# Extinction limit set by loss in the delay arm

**Result.** A Mach-Zehnder filter with half-power couplers and power attenuation $\alpha$ per unit length in its extra path $\Delta L$ has the maximum-to-minimum power ratio

$$R=\coth^2\!\left(\frac{\alpha\,\Delta L}{4}\right)$$

at either output.

## 1. Model and conventions

- Two single-mode arms of the same cross-section; arm 1 is longer by $\Delta L$. Light enters through guide 1. There are no reflections, and the light is monochromatic and fully coherent.
- $\alpha$ is a *power* coefficient: power falls as $e^{-\alpha z}$, field amplitude as $e^{-\alpha z/2}$.
- Loss and phase of the length shared by both arms multiply both fields equally. They cancel in $R$ and are dropped; transmissions below refer to the extra path alone.
- The couplers are lossless and identical, with cross-coupled power fraction $K$:

$$C=\begin{pmatrix}\sqrt{1-K}& i\sqrt K\\ i\sqrt K&\sqrt{1-K}\end{pmatrix}.$$

- $\alpha$ and $K$ are constant while the relative phase $\varphi$ is swept through one period.

Define

$$x=\alpha\,\Delta L,\qquad t=e^{-x/2}.$$

The device matrix is $C\,\mathrm{diag}(te^{i\varphi},1)\,C$. Its first column gives the output fields

$$b_1=(1-K)\,t e^{i\varphi}-K,\qquad b_2=i\sqrt{K(1-K)}\,\bigl(1+te^{i\varphi}\bigr).$$

Port 1 is the bar port, port 2 the cross port. For $K=1/2$,

$$T_{2,1}=\tfrac14\left(1+t^2\pm2t\cos\varphi\right),$$

with the upper sign for port 2. Hence both ports have the same extremes:

$$T_{\max}=\tfrac14(1+t)^2,\qquad T_{\min}=\tfrac14(1-t)^2 .$$

Divide, then multiply numerator and denominator fields by $e^{x/4}$:

$$R=\left(\frac{1+e^{-x/2}}{1-e^{-x/2}}\right)^2=\coth^2\frac{x}{4}.$$

## 2. Dimensional analysis

Inputs: $\alpha$ (inverse length), $\Delta L$ and vacuum wavelength $\lambda$ (lengths), effective index $n$ (pure number). One base dimension leaves the groups $\alpha\Delta L$, $\Delta L/\lambda$ and $n$.

The last two enter through the phase $\varphi=2\pi n\Delta L/\lambda$. Taking extremes over $\varphi$ removes them, so

$$R=f(\alpha\,\Delta L).$$

Consequences before $f$ is known:

- Halving $\alpha$ and doubling $\Delta L$ leaves $R$ unchanged.
- At fixed $\alpha$ and $\Delta L$, $R$ does not depend on $\lambda$.

The exponent needs the interference step. For small $x$ the two fields at a null differ by a fraction $x/2$, first order in loss. The leaked power is the square of that difference, second order in loss. So $R\propto x^{-2}$.

## 3. Small loss: $x\ll1$

With $y=x/4$, use $\tanh^2y=y^2\left(1-\tfrac23y^2+\dots\right)$ and invert:

$$R=\frac{16}{x^2}\left(1+\frac{x^2}{24}+O(x^4)\right).$$

In decibels,

$$R_{\rm dB}=20\log_{10}\frac4x+\frac{10}{\ln10}\,\frac{x^2}{24}+O(x^4).$$

Let $A$ be the power loss of the extra path in dB, so $x=A\ln10/10$. The leading term becomes

$$R_{\rm dB}\simeq C_0-20\log_{10}A,$$

with $C_0=$ 24.8 dB. A tenfold rise in $A$ costs 20 dB.

**Why no linear correction.** Peak and floor each have one:

$$T_{\max}=1-\frac x2+O(x^2),\qquad T_{\min}=\frac{x^2}{16}\left(1-\frac x2+O(x^2)\right).$$

The factor $1-x/2$ cancels in the ratio. In full, $T_{\max}=e^{-x/2}\cosh^2(x/4)$ and $T_{\min}=e^{-x/2}\sinh^2(x/4)$; the common factor drops out and an even function of $x$ remains.

**Peak loss.**

$$-\ln T_{\max}=\frac x2-\frac{x^2}{16}+O(x^4).$$

To leading order the peak loses half the decibels of the extra path.

**Visibility.**

$$V=\frac{R-1}{R+1}=\operatorname{sech}\frac x2=1-\frac{x^2}{8}+O(x^4).$$

## 4. Large loss: $x\gg1$

Now $t$ is the small quantity:

$$R=1+4t+8t^2+O(t^3),\qquad t=e^{-x/2}.$$

The logarithm has a smaller correction, since it is odd in $t$:

$$\ln R=2\ln\frac{1+t}{1-t}=4t+\frac43t^3+O(t^5).$$

Therefore

$$R_{\rm dB}\simeq\frac{40}{\ln10}\,e^{-x/2}.$$

The fringe dies as the *field* of the long arm, $e^{-x/2}$, because it comes from the product of one strong and one weak field. Visibility follows the same law, $V\simeq2e^{-x/2}$. Both $T_{\max}$ and $T_{\min}$ tend to $1/4$: the short arm carries half the input, and the second coupler sends half of that to each port.

## 5. Crossovers

**Switch between the two laws.** Write the leading laws for $\ln R$ as

$$\ell_<=2\ln\frac4x,\qquad \ell_>=4e^{-x/2}.$$

Both are lower bounds. The first follows from $\tanh y<y$, the second from the positive terms of the series in $t$. The better estimate is therefore the larger one.

They meet where $\ell_<=\ell_>$. The difference $\ell_<-\ell_>$ has derivative $-2/x+2e^{-x/2}$. This is negative, since $xe^{-x/2}\le2/e<1$. There is one crossing:

$$x_c=\ \text{root of}\ \ 2\ln(4/x)=4e^{-x/2},$$

with value $x_c=$ 1.71.

The deficit of $\ell_<$ is $2\ln(y\coth y)$. It grows with $x$, because the derivative of $y\coth y$ is $(\sinh y\cosh y-y)/\sinh^2y>0$. The deficit of $\ell_>$ falls with $x$, because each term of its series does. So the two-piece estimate is worst at $x_c$, where it lies 0.50 dB below $R_{\rm dB}$.

The switch from one leading law to the other is plotted in decibels against $x$, together with the full result for half-power couplers. Both laws stay below the full curve and cross at $x_c=$ 1.71. The small-loss law is the closer one to the left of this crossing, the large-loss law to the right.

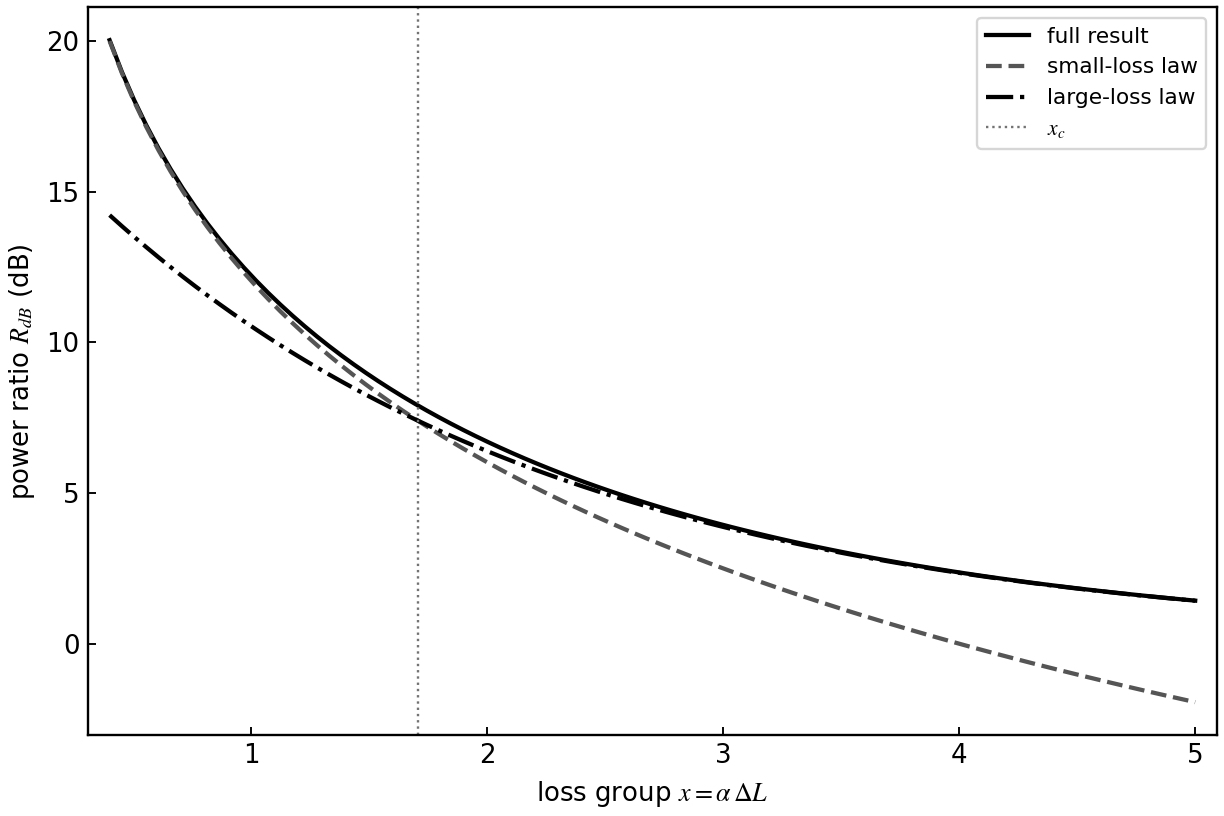

**Change of scaling exponent.** The local exponent is

$$S=\frac{d\ln R}{d\ln x}=-\frac{x}{\sinh(x/2)}.$$

It runs from $-2$ at small $x$ to $0$ at large $x$. It passes $-1$ where $x=\sinh(x/2)$, at $x_s=$ 4.35.

The two markers answer different questions: $x_c$ says which formula to use, $x_s$ says where a given small fractional rise in $x$ changes $\ln R$ by half as much as in the limit $x\to0$.

## 6. Numbers for a germanium guide

Given: wavelength 7 µm, loss 3 dB/cm, imbalance 5 mm.

1. Path loss: $A=$ 1.50 dB.
2. Attenuation: $\alpha=$ 0.691 cm⁻¹.
3. Loss group: $x=$ 0.345; field factor $t=$ 0.841.
4. Power ratio: $R=$ 135, or **21.3 dB**.
5. Leading small-loss law: 21.3 dB. Its first correction adds 0.022 dB.
6. Peak loss: 0.718 dB. Floor: 22.0 dB below the input.
7. Visibility: $V=$ 0.985.
8. Local exponent: $S=$ −1.99. To first order, a one percent rise in $\alpha$ changes $R_{\rm dB}$ by −0.086 dB.

The setting has $x<x_c$ and lies on the small-loss side. At the same $\alpha$, the crossovers fall at $\Delta L=$ 24.7 mm for $x_c$ and 63.0 mm for $x_s$.

Sweep of the imbalance at fixed $\alpha$, with ratios in dB:

| $\Delta L$ (mm) | $x$ | full result | small-loss law | large-loss law |
|---|---|---|---|---|
| 0.5 | 0.0345 | 41.3 | 41.3 | 17.1 |
| 5 | 0.345 | 21.3 | 21.3 | 14.6 |
| 50 | 3.45 | 3.12 | 1.28 | 3.09 |
| 200 | 13.8 | 0.0174 | −10.8 | 0.0174 |

The last small-loss entry is negative, which contradicts $R\ge1$. This happens for every $x>4$.

## 7. Scaling with channel spacing and wavelength

The phase is $\varphi=2\pi\nu n\Delta L/c$ at optical frequency $\nu$. With group index $n_g=n+\nu\,dn/d\nu$, taken constant over a fringe, one period spans

$$\Delta\nu=\frac{c}{n_g\Delta L}.$$

Eliminate $\Delta L$:

$$x=\frac{\alpha c}{n_g\Delta\nu},\qquad R=\coth^2\!\left(\frac{\alpha c}{4n_g\Delta\nu}\right).$$

- **Wide spacing**, $\Delta\nu\gg\alpha c/n_g$:

$$R\simeq16\left(\frac{n_g\Delta\nu}{\alpha c}\right)^2+\frac23.$$

Halving the spacing divides the leading term by 4.

- **Narrow spacing**, $\Delta\nu\ll\alpha c/n_g$:

$$R\simeq1+4\exp\!\left(-\frac{\alpha c}{2n_g\Delta\nu}\right).$$

- **Crossover:** $\Delta\nu_c=\alpha c/(n_gx_c)$.

With an assumed group index $n_g=$ 4, the model filter has $\Delta\nu=$ 15.0 GHz and $\Delta\nu_c=$ 3.04 GHz.

**Wavelength.** Fix the fractional spacing $F=\Delta\nu/\nu$ instead. Then $\Delta L=\lambda/(n_gF)$ and

$$x=\frac{\alpha\lambda}{n_gF}.$$

For the model filter $F=$ 3.50 × 10⁻⁴. At fixed $\alpha$, $n_g$ and $F$:

- short wavelength, $\lambda\ll n_gF/\alpha$: $R\simeq16\,(n_gF/\alpha\lambda)^2+\tfrac23$;
- long wavelength, $\lambda\gg n_gF/\alpha$: $R\simeq1+4e^{-\alpha\lambda/(2n_gF)}$;
- crossover: $\lambda_c=x_cn_gF/\alpha$.

The wavelength enters because the delay needed for a fixed fractional spacing is proportional to it.

## 8. Scaling with coupler error

Keep the two couplers identical, but let $K=\tfrac12+\delta$ with $|\delta|<\tfrac12$.

**Cross port.** $K$ multiplies both interfering terms of $b_2$ equally. The ratio stays $\coth^2(x/4)$ for every $0<K<1$.

**Bar port.** The two fields have amplitude ratio $K/[t(1-K)]$. Therefore

$$R_1=\coth^2\!\left(\frac x4+\frac12\ln\frac{K}{1-K}\right)=\coth^2\!\left(\frac x4+\operatorname{artanh}2\delta\right).$$

For small $x$ and $\delta$ this is $R_1\simeq(x/4+2\delta)^{-2}$. Two regimes follow:

$$|\delta|\ll\frac x8:\quad R_1\simeq\frac{16}{x^2}\left(1-\frac{16\delta}{x}\right),$$

$$|\delta|\gg\frac x8:\quad R_1\simeq\frac1{4\delta^2}\left(1-\frac{x}{4\delta}\right).$$

The first is limited by loss, the second by the couplers. The crossover is where the two terms have equal size:

$$|\delta|_c=\frac12\tanh\frac x4\simeq\frac x8 .$$

For the germanium setting $|\delta|_c=$ 0.0431. An assumed error $\delta=+$0.01 gives 19.5 dB at the bar port; the opposite error gives 23.6 dB. The sign matters: negative $\delta$ sends more power into the lossy arm and offsets its attenuation.

**Removing the limit.** At $\delta=-|\delta|_c$ the bar fields balance and $T_{\min}=0$. The condition is

$$K_0=\frac{t}{1+t},$$

here $K_0=$ 0.457. The peak is then $T_{\max}=[2t/(1+t)]^2$, so

$$-\ln T_{\max}=\frac x2+\frac{x^2}{16}+O(x^4).$$

Compared with half-power couplers, the extra peak loss is $x^2/8$ to leading order.

**Alternative: attenuate the short arm.** Keep $K=1/2$ and give the short arm a lumped power factor $e^{-w}$. The field ratio becomes $e^{-(x-w)/2}$, hence

$$R=\coth^2\frac{x-w}{4}.$$

The choice $w=x$ also gives a perfect null, with $T_{\max}=e^{-x}$. Its peak loss is $x$, twice the leading loss of the coupler method.

Peak losses for the setting:

| scheme | peak loss (dB) | null |
|---|---|---|
| half-power couplers | 0.718 | limited by $x$ |
| couplers at $K_0$, bar port | 0.782 | perfect |
| attenuated short arm | 1.50 | perfect |

## 9. Inversion: design and loss reading

Solve the main result for $x$:

$$x=4\operatorname{artanh}\frac1{\sqrt R}=\frac4{\sqrt R}\left(1+\frac1{3R}+\dots\right)\quad(R\gg1).$$

Near $R=1$, the leading law $R-1\simeq4e^{-x/2}$ gives $x\simeq2\ln[4/(R-1)]$.

**Problem 1.** Half-power couplers must give 30 dB. Find the largest delay at the stated loss, and the largest loss at the stated delay.

*Solution.* The target requires $x\le$ 0.127. At 3 dB/cm, $\Delta L\le$ 1.83 mm. At 5 mm, the loss must not exceed 1.10 dB/cm. With the assumed group index, the shortened delay has period 40.9 GHz.

**Problem 2.** A filter with 5 mm imbalance and half-power couplers gives a made-up reading of 18 dB. Find the guide loss, taking arm loss as the sole departure from the lossless model.

*Solution.* $x=$ 0.506, so the loss is 4.40 dB/cm.

## 10. Summary of scaling

| varied quantity | held fixed | loss-limited law, small $x$ | opposite regime |
|---|---|---|---|
| $\alpha$ | $\Delta L$ | $R\propto\alpha^{-2}$ | $R-1\propto e^{-\alpha\Delta L/2}$ |
| $\Delta L$ | $\alpha$ | $R\propto\Delta L^{-2}$ | $R-1\propto e^{-\alpha\Delta L/2}$ |
| $\Delta\nu$ | $\alpha,n_g$ | $R\propto\Delta\nu^2$ | $R-1\propto e^{-\alpha c/(2n_g\Delta\nu)}$ |
| $\lambda$ | $\alpha,n_g,F$ | $R\propto\lambda^{-2}$ | $R-1\propto e^{-\alpha\lambda/(2n_gF)}$ |
| $\delta$, bar port | small $x$ | $R_1\simeq16/x^2$ for $\lvert\delta\rvert\ll x/8$ | $R_1\simeq1/(4\delta^2)$ for $x/8\ll\lvert\delta\rvert\ll1$ |

The first four rows are one function, $\coth^2(x/4)$, read along different axes.